# Frozen and equilibrium response functions and the Prigogine–Defay ratio

A glass and its equilibrium liquid can share temperature, pressure and structure at one point and still respond differently to the next small change. This guide derives that difference. At each **Predict** stop, cover the lines below it and write down your answer first.

## 1. Premises and conventions

1. The system is one mole of atoms at uniform temperature $T$ and hydrostatic pressure $p$. The quantities $G$, $H$, $S$, $V$ and $C_p$ all refer to this mole.
2. Its structure is described by internal variables $z=(z_1,\dots,z_n)$. A twice continuously differentiable Gibbs energy $G(T,p,z)$ exists for constrained states, in which $z$ is held at a chosen value.
3. Equilibrium at given $T,p$ is an interior minimum $z^*(T,p)$ of $G$ over $z$, and the matrix of second derivatives $G_{z_iz_j}$ is positive definite there.
4. *Frozen* responses are taken at constant $z$. *Equilibrium* responses are taken with $z=z^*(T,p)$ throughout the change.
5. Both are evaluated at the same state, with $z=z^*$. This represents a sharp freezing point, where the structure has just stopped following.
6. $\Delta$ means equilibrium value minus frozen value, which is the part of the response that freezing removes.

Subscripts on $G$, $H$, $S$ and $V$ denote partial derivatives with the other variables among $T,p,z$ held constant. The response functions are

$$C_p=T\left(\frac{\partial S}{\partial T}\right)_p,\qquad \alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad \kappa=-\frac1V\left(\frac{\partial V}{\partial p}\right)_T .$$

The constrained Gibbs energy supplies entropy, volume and enthalpy:

$$S=-G_T,\qquad V=G_p,\qquad H=G+TS .$$

## 2. How the equilibrium structure moves

Begin with one internal variable. At equilibrium

$$G_z(T,p,z^*)=0. \tag{1}$$

**Predict.** Equation (1) holds at every $T$ and $p$. What does differentiating it with respect to $T$ tell you about $z^*$?

**Check.** Since $G_{zz}>0$, the implicit function theorem makes $z^*(T,p)$ differentiable. The chain rule gives

$$G_{zT}+G_{zz}\frac{\partial z^*}{\partial T}=0,\qquad G_{zp}+G_{zz}\frac{\partial z^*}{\partial p}=0 .$$

Mixed derivatives may be taken in either order, so $G_{zT}=-S_z$ and $G_{zp}=V_z$. Hence

$$\frac{\partial z^*}{\partial T}=\frac{S_z}{G_{zz}},\qquad \frac{\partial z^*}{\partial p}=-\frac{V_z}{G_{zz}}. \tag{2}$$

Heating moves the structure toward larger entropy, and compression moves it toward smaller volume. Both signs follow from $G_{zz}>0$.

The entropy derivative can be exchanged for an enthalpy derivative. Differentiating $H=G+TS$ at constant $T,p$ gives $H_z=G_z+TS_z$, and (1) removes the first term:

$$H_z=TS_z\qquad\text{at } z=z^*. \tag{3}$$

## 3. What freezing removes

Along the equilibrium path the entropy is $S(T,p,z^*(T,p))$. Its temperature derivative has two parts:

$$\left(\frac{\partial S}{\partial T}\right)_p^{\text{eq}}=S_T+S_z\frac{\partial z^*}{\partial T}.$$

The first part is the frozen response, so the second is the difference. With (2) and (3),

$$\Delta C_p=T\,\frac{S_z^2}{G_{zz}}=\frac{H_z^2}{T\,G_{zz}}. \tag{4}$$

**Predict.** Carry out the same split for the volume. Which of $\Delta\kappa$ and $\Delta\alpha$ has a fixed sign?

**Check.** The volume along the equilibrium path is $V(T,p,z^*(T,p))$. Its pressure derivative exceeds the frozen one by $V_z\,\partial z^*/\partial p=-V_z^2/G_{zz}$. The minus sign in the definition of $\kappa$ turns this into

$$\Delta\kappa=\frac{V_z^2}{V\,G_{zz}}. \tag{5}$$

Its temperature derivative exceeds the frozen one by $V_z\,\partial z^*/\partial T=V_zS_z/G_{zz}$, so

$$\Delta\alpha=\frac{S_zV_z}{V\,G_{zz}}=\frac{H_zV_z}{T\,V\,G_{zz}}. \tag{6}$$

Equations (4) and (5) contain squares over positive quantities, so $\Delta C_p\ge0$ and $\Delta\kappa\ge0$. The sign of $\Delta\alpha$ is that of the product $H_zV_z$. It is negative when the structural change that absorbs heat also shrinks the material.

## 4. One variable: the ratio is fixed

Three measurable differences now depend on three structural derivatives, $H_z$, $V_z$ and $G_{zz}$.

**Predict.** Can you combine $\Delta C_p$, $\Delta\kappa$ and $\Delta\alpha$ so that all three derivatives cancel?

**Check.** The product of (4) and (5) contains $H_z^2V_z^2/G_{zz}^2$, and so does the square of (6). Define, for $\Delta\alpha\neq0$, the Prigogine–Defay ratio

$$\Pi=\frac{\Delta C_p\,\Delta\kappa}{T\,V\,(\Delta\alpha)^2}. \tag{7}$$

Insertion gives

$$\Pi=\frac{\dfrac{H_z^2V_z^2}{T\,V\,G_{zz}^2}}{T\,V\,\dfrac{H_z^2V_z^2}{T^2V^2G_{zz}^2}}=1. \tag{8}$$

The value 1 needs no knowledge of what $z$ represents. It follows from the premises with $n=1$ and $H_zV_z\neq0$.

The scale chosen for $z$ drops out of each difference separately. Let $z=f(y)$ with $f'\neq0$. Then $S_y=S_zf'$ and $V_y=V_zf'$, while

$$G_{yy}=G_{zz}f'^2+G_zf''=G_{zz}f'^2$$

because $G_z=0$ at equilibrium. The factors $f'^2$ cancel in (4), (5) and (6).

## 5. Several variables

Now let $n$ variables freeze together. Collect the derivatives in column vectors and a matrix:

$$s_i=S_{z_i},\qquad v_i=V_{z_i},\qquad K_{ij}=G_{z_iz_j}.$$

**Predict.** Equation (2) divided by $G_{zz}$. What takes the place of this division?

**Check.** Differentiating the $n$ conditions $G_{z_i}=0$ gives

$$K\frac{\partial z^*}{\partial T}=s,\qquad K\frac{\partial z^*}{\partial p}=-v .$$

The matrix $K$ is positive definite, so it has an inverse $A=K^{-1}$, which is symmetric and positive definite too. Therefore

$$\frac{\partial z^*}{\partial T}=As,\qquad \frac{\partial z^*}{\partial p}=-Av. \tag{9}$$

The structural parts of the entropy and volume derivatives are now the scalar products of $s$ and $v$ with these vectors:

$$\Delta C_p=T\,s^{\mathsf T}As,\qquad \Delta\kappa=\frac{v^{\mathsf T}Av}{V},\qquad \Delta\alpha=\frac{s^{\mathsf T}Av}{V}. \tag{10}$$

Substituting (10) into (7), the factors $T$ and $V$ cancel:

$$\Pi=\frac{(s^{\mathsf T}As)(v^{\mathsf T}Av)}{(s^{\mathsf T}Av)^2}. \tag{11}$$

**Predict.** Read $a^{\mathsf T}Ab$ as a scalar product of $a$ and $b$. On which side of 1 must $\Pi$ lie?

**Check.** This is the Cauchy–Schwarz inequality, and its proof takes two lines. For every real number $\lambda$, positive definiteness gives

$$0\le (s-\lambda v)^{\mathsf T}A(s-\lambda v)=s^{\mathsf T}As-2\lambda\,s^{\mathsf T}Av+\lambda^2\,v^{\mathsf T}Av .$$

Since $\Delta\alpha\ne0$, the vector $v$ is not zero and $v^{\mathsf T}Av>0$. Choose $\lambda=s^{\mathsf T}Av/v^{\mathsf T}Av$. The right-hand side becomes

$$s^{\mathsf T}As-\frac{(s^{\mathsf T}Av)^2}{v^{\mathsf T}Av}\ge0 .$$

Multiplication by $v^{\mathsf T}Av$ and division by $(s^{\mathsf T}Av)^2$ give the Davies–Jones result

$$\boxed{\;\Pi\ge1\;} \tag{12}$$

Equality requires $s-\lambda v=0$, which means that $s$ and $v$ are proportional. Conversely, inserting $s=\lambda v$ with $\lambda\neq0$ into (11) gives $\Pi=1$.

**Predict.** You find $\Pi=1$. Have you shown that a single variable froze?

**Check.** No. Several variables also give $\Pi=1$ if each has the same ratio $s_i/v_i$. The reverse inference is sound: within the premises, $\Pi>1$ excludes a description by one variable.

## 6. The excess over one

For two variables the distance from 1 can be written out. Let $D=K_{11}K_{22}-K_{12}^2>0$. The inverse matrix is

$$A=\frac1D\begin{pmatrix}K_{22}&-K_{12}\\-K_{12}&K_{11}\end{pmatrix},\qquad \det A=\frac1D .$$

Place $s$ and $v$ side by side as the columns of a square matrix $M$. The entries of $M^{\mathsf T}AM$ are the scalar products in (11), so its determinant is the numerator minus the denominator of that equation. The product rule for determinants gives

$$(s^{\mathsf T}As)(v^{\mathsf T}Av)-(s^{\mathsf T}Av)^2=\det A\,(\det M)^2=\frac{(s_1v_2-s_2v_1)^2}{D}.$$

Division by $(s^{\mathsf T}Av)^2$ yields

$$\Pi-1=\frac{(s_1v_2-s_2v_1)^2}{D\,(s^{\mathsf T}Av)^2}. \tag{13}$$

The numerator measures how far the two variables disagree about the volume change that accompanies a given entropy change.

## 7. The same ratio as two slopes

Consider a small step $(dT,dp)$ from the freezing point. By (9) and (10), the equilibrium changes exceed the frozen changes by

$$dS^{\text{eq}}-dS^{\text{fr}}=\frac{\Delta C_p}{T}\,dT-V\Delta\alpha\,dp,$$

$$dV^{\text{eq}}-dV^{\text{fr}}=V\Delta\alpha\,dT-V\Delta\kappa\,dp .$$

**Predict.** In which direction of the $T,p$ plane do liquid and glass keep equal entropies to first order? Is it the direction that keeps their volumes equal?

**Check.** Set each difference to zero in turn:

$$\left(\frac{dp}{dT}\right)_{S}=\frac{\Delta C_p}{TV\Delta\alpha},\qquad \left(\frac{dp}{dT}\right)_{V}=\frac{\Delta\alpha}{\Delta\kappa}. \tag{14}$$

The first slope divided by the second is $\Pi$. The two directions coincide when $\Pi=1$. With one variable they are the direction of constant $z^*$, because (2) gives $dz^*=(S_z\,dT-V_z\,dp)/G_{zz}$.

When $\Pi>1$ no step other than zero preserves both equalities. Glass and liquid then separate in entropy, in volume or in both, whichever way the step is taken.

## 8. Illustration: a model selenium glass

Take a bulk selenium glass intended as the sputter target for a chalcogenide selector layer. It is represented by a model whose parameters are assumed, so the numbers below belong to the model.

Each mole of atoms carries one mole of two-state sites of kind 1 and one mole of kind 2. The sites are independent, and $z_i$ is the fraction of kind $i$ in its upper state. The Gibbs energy is

$$G=G_0(T,p)+\sum_{i=1}^{2}\Big\{z_i(u_i+pv_i-T\sigma_i)+RT\big[z_i\ln z_i+(1-z_i)\ln(1-z_i)\big]\Big\}.$$

Here $u_i$, $v_i$ and $\sigma_i$ are the constant molar energy, volume and internal entropy of excitation. The bracket is the ideal mixing term. The part $G_0$ contains no $z_i$, so it contributes equally to frozen and equilibrium responses and enters the differences only through the molar volume $V$ in $\Delta\kappa$ and $\Delta\alpha$.

The assumed freezing temperature is 310 K, the assumed molar volume at freezing is 19 cm³/mol, and the pressure is set to 0.1 MPa. The assumed site parameters are:

| Parameter | Kind 1 | Kind 2 |
|---|---|---|
| $u_i$ in kJ/mol | 8 | 4 |
| $\sigma_i$ in J/(mol K) | 15 | 5 |
| $v_i$ in cm³/mol | 2 | 3 |

**Predict.** Which three derivatives do you need for each kind, and what is $K_{12}$?

**Check.** The first derivative is

$$G_{z_i}=u_i+pv_i-T\sigma_i+RT\ln\frac{z_i}{1-z_i}.$$

Setting it to zero gives

$$z_i^*=\frac{1}{1+\exp\left[(u_i+pv_i-T\sigma_i)/(RT)\right]}.$$

Further differentiation, together with $H=G-TG_T$, gives

$$K_{ii}=\frac{RT}{z_i(1-z_i)},\qquad H_{z_i}=u_i+pv_i\equiv h_i,\qquad V_{z_i}=v_i .$$

No term couples the two kinds, so $K_{12}=0$. Both $K_{ii}$ are positive, as premise 3 requires. With $s_i=h_i/T$ from (3), equation (10) becomes a sum over kinds:

$$\Delta C_p=\sum_i\frac{h_i^2}{TK_{ii}},\qquad \Delta\kappa=\sum_i\frac{v_i^2}{VK_{ii}},\qquad \Delta\alpha=\sum_i\frac{h_iv_i}{TVK_{ii}} .$$

The values are:

| Quantity | Kind 1 | Kind 2 | Sum |
|---|---|---|---|
| $z_i^*$ | 0.214 | 0.279 | – |
| $K_{ii}$ in kJ/mol | 15.3 | 12.8 | – |
| $\Delta C_p$ in J/(mol K) | 13.5 | 4.03 | 17.5 |
| $\Delta\kappa$ in 1/GPa | 0.0137 | 0.0369 | 0.0507 |
| $\Delta\alpha$ in 1/K | 1.77 × 10⁻⁴ | 1.59 × 10⁻⁴ | 3.36 × 10⁻⁴ |

**Predict.** Each column for a single kind gives $\Pi=1$ by (8). Will the sums give 1 as well?

**Check.** They would if the ratios $h_i/v_i$ agreed. Here kind 1 supplies the larger part of $\Delta C_p$ and kind 2 the larger part of $\Delta\kappa$. Inserting the sums into (7) gives

$\Pi=$ 1.33.

The slopes in (14) are 8.84 MPa/K for equal entropies and 6.63 MPa/K for equal volumes. Their quotient is the same $\Pi$.

**Predict.** Keep every other parameter. Which value of $v_2$ would bring $\Pi$ back to 1 with both kinds still present?

**Check.** The condition is $h_1/v_1=h_2/v_2$. Because $h_i/v_i=u_i/v_i+p$, the pressure cancels and

$$v_2=v_1\frac{u_2}{u_1},$$

which is 1.00 cm³/mol. Two variables would then freeze, yet the three response differences would be related as they are for one.

The ratio touches its lower bound of 1 at $v_2=$ 1.00 cm³/mol and rises on both sides, reaching 1.33 at the model value of 3 cm³/mol. The curve shows $\Pi$ from (7) against $v_2$, with the temperature held at 310 K, the pressure at 0.1 MPa and all other model parameters at their assumed values.

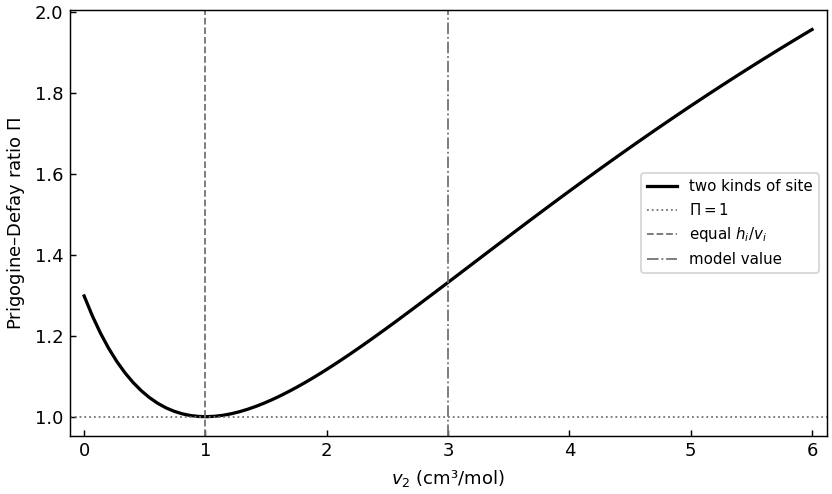

